\section{Energy lowering of a one-electron ion by a ghost Gaussian}
\label{app:ghost}

\subsection*{Problem}

A ghost orbital is a basis function placed at a point that carries no nucleus. It leaves the Hamiltonian unchanged and enlarges the variational space, so the ground-state energy computed with it cannot lie above the energy computed without it.

The ion Be$^{3+}$ is modelled as one nonrelativistic electron in the field of a fixed point nucleus of charge number $Z=4$ at the origin. Formulas are written in Hartree atomic units: lengths are measured in $a_0=0.5292$~\AA, Gaussian exponents in $a_0^{-2}$ and energies in $E_h=27.21$~eV. The Hamiltonian is
\begin{equation}
\hat H=-\tfrac12\nabla^2-\frac{Z}{r}.
\end{equation}
The basis consists of two normalised $s$ Gaussians, one on the nucleus and one, the ghost, at a point $\mathbf R$ with $R=|\mathbf R|>0$:
\begin{equation}
g_1=\Bigl(\frac{2a}{\pi}\Bigr)^{3/4}e^{-ar^2},\qquad
g_2=\Bigl(\frac{2b}{\pi}\Bigr)^{3/4}e^{-b|\mathbf r-\mathbf R|^2}.
\end{equation}
The exponent $a$ minimises the energy of the ion described by $g_1$ alone. The ghost is hydrogen-sized: as a parameter of the model, $b$ is assumed to be the exponent that minimises the single-Gaussian energy for nuclear charge number 1. Write $S=\langle g_1|g_2\rangle$ and $H_{ij}=\langle g_i|\hat H|g_j\rangle$, let $E_-$ be the lower eigenvalue in the two-function basis, and define the lowering as $\Delta=H_{11}-E_-$.

\begin{enumerate}
\item[(a)] Derive the matrix elements and determine $a$ and $b$.
\item[(b)] Obtain $\Delta$ in closed form.
\item[(c)] Show that for $0<b\le a$ the expression $\Delta_2=(H_{12}-SH_{11})^2/(H_{22}-H_{11})$ is an upper bound on $\Delta$, and bound its relative error.
\item[(d)] Find the law of decay at large $R$, and specialise to an equal ghost, $b=a$.
\item[(e)] Evaluate $\Delta$ at $R=2\,a_0$ and relate it to the counterpoise correction for a proton at the ghost centre. Compare the two ghosts from $R=1\,a_0$ to $5\,a_0$.
\item[(f)] For each ghost, find a distance beyond which $\Delta$ stays below the tolerance $\varepsilon=1.0 \times 10^{-6}\,E_h$.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Matrix elements and exponents.}
Introduce
\begin{equation}
p=a+b,\qquad \mu=\frac{ab}{p},\qquad \mathbf P=\frac{b}{p}\,\mathbf R .
\end{equation}
Completing the square gives $ar^2+b|\mathbf r-\mathbf R|^2=p|\mathbf r-\mathbf P|^2+\mu R^2$. The product of the two functions is therefore a multiple of the unit-normalised distribution $\rho_p(r)=(p/\pi)^{3/2}e^{-pr^2}$, displaced to $\mathbf P$, and the multiple is the overlap:
\begin{equation}
g_1g_2=S\,\rho_p(|\mathbf r-\mathbf P|),\qquad
S=\Bigl(\frac{4\mu}{p}\Bigr)^{3/4}e^{-\mu R^2}.
\label{eq:gh-S}
\end{equation}

For the kinetic energy, differentiation gives $-\tfrac12\nabla^2g_1=(3a-2a^2r^2)\,g_1$. The mean of $r^2$ over the displaced distribution is $3/(2p)+P^2$, so that
\begin{equation}
\langle g_2|-\tfrac12\nabla^2|g_1\rangle
=S\Bigl(3a-\frac{3a^2}{p}-2a^2P^2\Bigr)
=S\mu\,(3-2\mu R^2).
\end{equation}

The nuclear attraction follows from the shell theorem for a spherical distribution. Shells of radius $u<P$ act on the nucleus as if concentrated at $\mathbf P$, and shells with $u>P$ contribute in proportion to $1/u$:
\begin{equation}
\begin{aligned}
\int\frac{\rho_p(|\mathbf r-\mathbf P|)}{r}\,d^3r
&=\frac{4\pi}{P}\int_0^P u^2\rho_p(u)\,du+4\pi\int_P^\infty u\,\rho_p(u)\,du\\
&=\frac{\operatorname{erf}(\sqrt p\,P)}{P}
=2\sqrt{\frac{p}{\pi}}\,F_0(pP^2).
\end{aligned}
\label{eq:gh-coul}
\end{equation}
Here $F_n(t)=\int_0^1u^{2n}e^{-tu^2}du$ is the Boys function. Its definition gives $F_0(0)=1$ and $F_0'=-F_1$, and for $t>0$ it gives $0<F_0<1$ and $0<F_1<1/3$.

The diagonal elements follow in the same way, since $g_1^2$ is the distribution $\rho_{2a}$ centred on the nucleus and $g_2^2$ is $\rho_{2b}$ centred on $\mathbf R$. The three elements are
\begin{align}
H_{11}&=\frac{3a}{2}-2Z\sqrt{\frac{2a}{\pi}},\label{eq:gh-H11}\\
H_{22}&=\frac{3b}{2}-Z\,\frac{\operatorname{erf}(\sqrt{2b}\,R)}{R},\label{eq:gh-H22}\\
H_{12}&=S\Bigl[\mu(3-2\mu R^2)-Z\,\frac{\operatorname{erf}(\sqrt p\,P)}{P}\Bigr].\label{eq:gh-H12}
\end{align}

The energy $H_{11}$ is a convex function of $a$, and its derivative $3/2-Z\sqrt{2/(\pi a)}$ vanishes at
\begin{equation}
a=\frac{8Z^2}{9\pi},\qquad\text{where}\qquad
2Z\sqrt{\frac{2a}{\pi}}=3a,\qquad H_{11}=-\frac{3a}{2}.
\label{eq:gh-opt}
\end{equation}
For Be$^{3+}$ this gives $a=4.527\,a_0^{-2}$ and $H_{11}=-6.791\,E_h$. The hydrogen-sized ghost has $b=8/(9\pi)=0.2829\,a_0^{-2}$, so $a/b=16$. The root-mean-square radii of the two densities about their own centres are $\sqrt{3/(4a)}=0.407\,a_0$ and $\sqrt{3/(4b)}=1.63\,a_0$. The hydrogenic ground-state energy, which is the basis-set limit, is $-Z^2/2=-8\,E_h$; the function $g_1$ alone leaves an incompleteness error of $1.209\,E_h$.

\paragraph{(b) The lowering in closed form.}
Define the coupling $U$, the coupling per unit overlap $w$ and the diagonal gap $D$ by
\begin{equation}
U=H_{12}-SH_{11}=Sw,\qquad D=H_{22}-H_{11}.
\end{equation}
With $E=H_{11}-\Delta$, the secular equation of the nonorthogonal basis becomes
\begin{equation}
\begin{vmatrix}\Delta & U+S\Delta\\ U+S\Delta & D+\Delta\end{vmatrix}
=(1-S^2)\Delta^2+(D-2SU)\Delta-U^2=0 .
\label{eq:gh-sec}
\end{equation}
The two functions are linearly independent, so $S<1$. For $U\neq0$ the product of the roots, $-U^2/(1-S^2)$, is negative, and the positive root belongs to $E_-$. Rationalising its numerator gives
\begin{equation}
\Delta=\frac{2U^2}{B+\sqrt{B^2+4(1-S^2)U^2}},\qquad B=D-2SU .
\label{eq:gh-Delta}
\end{equation}
Together with Eqs.~\eqref{eq:gh-S} and \eqref{eq:gh-H11}--\eqref{eq:gh-H12}, this is the lowering for any pair of positive exponents.

\paragraph{(c) The small-overlap form and its error.}
Let $a$ take the optimal value of Eq.~\eqref{eq:gh-opt}, and let $0<b\le a$. The bound follows from the signs of $D$ and $U$.

By Eq.~\eqref{eq:gh-coul}, $H_{22}=3b/2-2Z\sqrt{2b/\pi}\,F_0(2bR^2)$, which increases with $R$. Its value at $R=0$ is the single-Gaussian energy for exponent $b$, which cannot lie below the minimum $H_{11}$. Hence $D$ is positive for $R>0$ and increases with $R$.

For the coupling, put $s=p/(2a)$, so that $1/2<s\le1$ and $\mu=a[1-1/(2s)]$. Equation~\eqref{eq:gh-opt} gives $2Z\sqrt{p/\pi}=3a\sqrt s$, and therefore
\begin{equation}
w=3a\Bigl[\frac32-\frac{1}{2s}-\sqrt s\,F_0(t)\Bigr]-2\mu^2R^2,
\qquad t=pP^2=\frac{2s\mu^2R^2}{a}.
\end{equation}
Its value at $R=0$ and its slope are
\begin{equation}
w(0)=-\frac{3a}{2s}\,(1-\sqrt s)^2(1+2\sqrt s),\qquad
\frac{dw}{d(R^2)}=-2\mu^2\bigl[1-3s^{3/2}F_1(t)\bigr].
\label{eq:gh-slope}
\end{equation}
The first is not positive. Because $s\le1$ and $0<F_1<1/3$, the second lies between $-2\mu^2$ and zero. Thus $w$ and $U$ are negative for every $R>0$, and $|w|$ increases with $R$.

Dividing Eq.~\eqref{eq:gh-sec} by $D\Delta$ and inserting $\Delta_2=U^2/D$ gives
\begin{equation}
\frac{\Delta_2}{\Delta}-1=\frac{2S|U|+(1-S^2)\Delta}{D}.
\end{equation}
The right-hand side is positive, so $\Delta<\Delta_2$. Replacing $(1-S^2)\Delta$ by the larger quantity $\Delta_2$ then yields
\begin{equation}
0<\frac{\Delta_2}{\Delta}-1<\eta,\qquad
\eta=S^2\Bigl(\frac{2|w|}{D}+\frac{w^2}{D^2}\Bigr).
\label{eq:gh-bound}
\end{equation}
The small-overlap form is consequently
\begin{equation}
\Delta\simeq\Delta_2=\frac{(H_{12}-SH_{11})^2}{H_{22}-H_{11}}\qquad(\eta\ll1).
\label{eq:gh-D2}
\end{equation}

\paragraph{(d) Decay with distance.}
As $R\to\infty$, the attraction terms in Eq.~\eqref{eq:gh-H22} and in the bracket of Eq.~\eqref{eq:gh-H12} fall off as $1/R$. Then $w/R^2\to-2\mu^2$ and $D\to3b/2-H_{11}=3p/2$. The Gaussian factor $S^2$ drives $\eta$ to zero, so $\Delta/\Delta_\infty\to1$, where
\begin{equation}
\Delta_\infty=\frac{8\mu^4}{3p}\Bigl(\frac{4\mu}{p}\Bigr)^{3/2}R^4e^{-2\mu R^2}.
\label{eq:gh-asym}
\end{equation}
The exponential comes from the squared overlap, and the factor $R^4$ from the square of the kinetic-energy coupling.

For an equal ghost, $p=2a$, $\mu=a/2$ and $P=R/2$. The general expressions reduce to
\begin{equation}
\begin{aligned}
S&=e^{-aR^2/2},\qquad
H_{22}=\frac{3a}{2}-Z\,\frac{\operatorname{erf}(\sqrt{2a}\,R)}{R},\\
w&=-\frac{a^2R^2}{2}+2Z\sqrt{\frac{2a}{\pi}}-2Z\,\frac{\operatorname{erf}(\sqrt{a/2}\,R)}{R},
\end{aligned}
\label{eq:gh-equal}
\end{equation}
and the law of decay becomes
\begin{equation}
\Delta_\infty=\frac{a^4R^4e^{-aR^2}}{8Z\sqrt{2a/\pi}}=\frac{a^3}{12}\,R^4e^{-aR^2},
\end{equation}
where the last step uses Eq.~\eqref{eq:gh-opt}. The coefficient of $-R^2$ in the exponent is $a=4.527\,a_0^{-2}$ for the equal ghost and $2\mu=0.5326\,a_0^{-2}$ for the hydrogen-sized one. Their ratio is $(a+b)/(2b)=17/2$.

\paragraph{(e) Numerical values.}
For the hydrogen-sized ghost at $R=2\,a_0=1.06$~\AA, the parameters of the product are $p=4.810\,a_0^{-2}$, $\mu=0.2663\,a_0^{-2}$ and $P=0.1176\,a_0$. The overlap and the matrix elements are
\begin{equation}
\begin{aligned}
S&=0.3228\,\exp(-1.065)=0.1113,\\
H_{12}&=S\,(0.2316\,E_h-9.684\,E_h)=-1.052\,E_h,\\
H_{22}&=0.4244\,E_h-1.933\,E_h=-1.509\,E_h .
\end{aligned}
\end{equation}
They give $w=-2.661\,E_h$, $U=-0.2961\,E_h$, $D=5.282\,E_h$ and $B=5.348\,E_h$. Equation~\eqref{eq:gh-Delta} then yields
\begin{equation}
\Delta=\frac{ 0.1754\,E_h^2 }{ 5.348\,E_h+5.380\,E_h }
=0.01635\,E_h=0.445\ \mathrm{eV}.
\end{equation}
The ghost thus removes 1.35\,\% of the incompleteness error of the model ion. The small-overlap form gives $\Delta_2=0.01660\,E_h$, which is too large by 1.55\,\%, within the bound $\eta=1.56\,\%$ of Eq.~\eqref{eq:gh-bound}.

Now let a proton occupy the ghost centre, and let $E_{AB}$ be the lowest energy of the combined system in the basis $\{g_1,g_2\}$, nuclear repulsion included. The bare proton has no electronic energy. The uncorrected interaction energy refers the ion to its own basis, whereas the counterpoise-corrected one refers it to both functions:
\begin{equation}
E_{\mathrm{int}}=E_{AB}-H_{11},\qquad
E_{\mathrm{int}}^{\mathrm{CP}}=E_{AB}-E_-=E_{\mathrm{int}}+\Delta .
\end{equation}
The counterpoise correction is therefore $+\Delta$. At $R=2\,a_0$ the uncorrected interaction energy of the model lies 0.445~eV below the corrected one, whatever the value of $E_{AB}$.

Table~\ref{tab:ghost} repeats the calculation at five distances and adds the equal ghost, for which Eq.~\eqref{eq:gh-equal} is inserted in Eq.~\eqref{eq:gh-Delta}.

\begin{table}[ht]
\centering
\caption{Lowering of the single-Gaussian energy of Be$^{3+}$ by one ghost function.}
\label{tab:ghost}
\begin{tabular}{cccccc}
\hline
 & \multicolumn{4}{c}{Hydrogen-sized ghost, $b=a/16$} & Equal ghost, $b=a$\\
$R/a_0$ & $S$ & $\Delta/E_h$ & $\Delta_2/\Delta-1$ & $\Delta_\infty/\Delta$ & $\Delta/E_h$\\
\hline
1 & $0.247$ & $0.0743$ & $0.0832$ & $0.00229$ & $0.0216$\\
2 & $0.111$ & $0.0163$ & $0.0155$ & $0.0338$ & $1.16 \times 10^{-6}$\\
3 & $0.0294$ & $0.00142$ & $0.00115$ & $0.137$ & $1.09 \times 10^{-15}$\\
4 & $0.00456$ & $4.74 \times 10^{-5}$ & $3.28 \times 10^{-5}$ & $0.313$ & $6.44 \times 10^{-29}$\\
5 & $4.15 \times 10^{-4}$ & $5.76 \times 10^{-7}$ & $3.38 \times 10^{-7}$ & $0.520$ & $3.29 \times 10^{-46}$\\
\hline
\end{tabular}
\end{table}

At each tabulated distance the hydrogen-sized ghost lowers the energy more than the equal ghost does, and its limiting form $\Delta_\infty$ lies below $\Delta$. Equation~\eqref{eq:gh-asym} replaces $|w|$ by $2\mu^2R^2$, a term that does not reach $|w(0)|=2.31\,E_h$ until $R=4.04\,a_0$. Small overlap is thus not sufficient for the use of $\Delta_\infty$: at $R=5\,a_0$ it gives 52.0\,\% of the lowering, while the relative error of $\Delta_2$ is $3.38 \times 10^{-7}$.

\paragraph{(f) Distance for a given tolerance.}
From $|U|=S|w|$ and the slope in Eq.~\eqref{eq:gh-slope},
\begin{equation}
\frac{d\ln|U|}{d(R^2)}=-\mu+\frac{1}{|w|}\frac{d|w|}{d(R^2)}<-\mu+\frac{2\mu^2}{|w|},
\end{equation}
which is negative when $|w|>2\mu$. Both $|w|$ and $D$ increase with $R$, so once this condition is met, $\Delta_2=U^2/D$ decreases at all larger distances. If $\Delta_2(R_\varepsilon)=\varepsilon$ and $|w(R_\varepsilon)|>2\mu$, the inequality $\Delta<\Delta_2$ then guarantees $\Delta<\varepsilon$ for all $R\ge R_\varepsilon$.

Solving $\Delta_2=\varepsilon$ numerically with Eq.~\eqref{eq:gh-D2} gives
\begin{equation}
R_\varepsilon=
\begin{cases}
4.89\,a_0=2.59\ \text{\AA}, & b=a/16,\\
2.01\,a_0=1.06\ \text{\AA}, & b=a.
\end{cases}
\end{equation}
At these distances $|w|/(2\mu)$, in atomic units, equals 8.50 and 7.02 respectively, so the condition holds in both cases. In this model the counterpoise correction of Be$^{3+}$ stays below $1.0 \times 10^{-6}\,E_h$ beyond $4.89\,a_0$ for the hydrogen-sized ghost, which is 2.43 times the distance found for a ghost as compact as the ion's own function.

Solving $\Delta_2=\varepsilon$ in place of $\Delta=\varepsilon$ costs almost nothing in accuracy, as the plot of $\Delta$, $\Delta_2$ and $\Delta_\infty$ against $R$ shows for $Z=4$ and the hydrogen-sized ghost, $b=a/16$. The upper bound $\Delta_2$ departs from $\Delta$ only at short distances, and the two curves are indistinguishable where they cross the tolerance at $R_\varepsilon=4.89\,a_0$. The limiting form $\Delta_\infty$ approaches $\Delta$ slowly from below and would place the crossing at too short a distance.

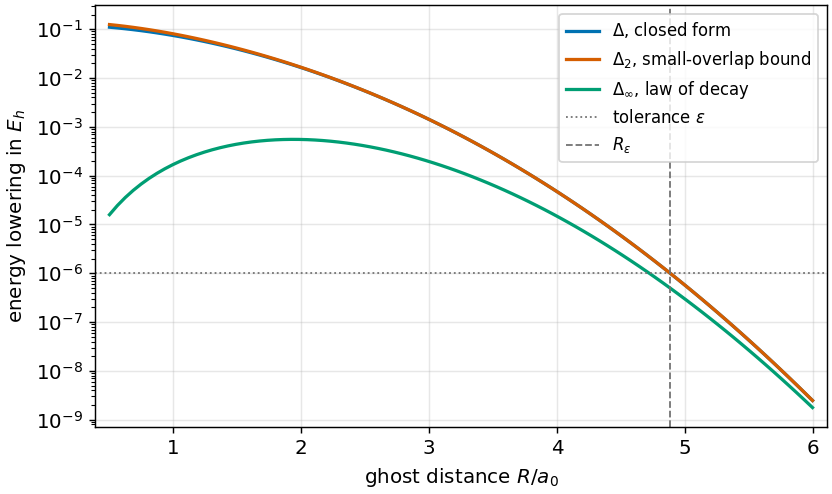

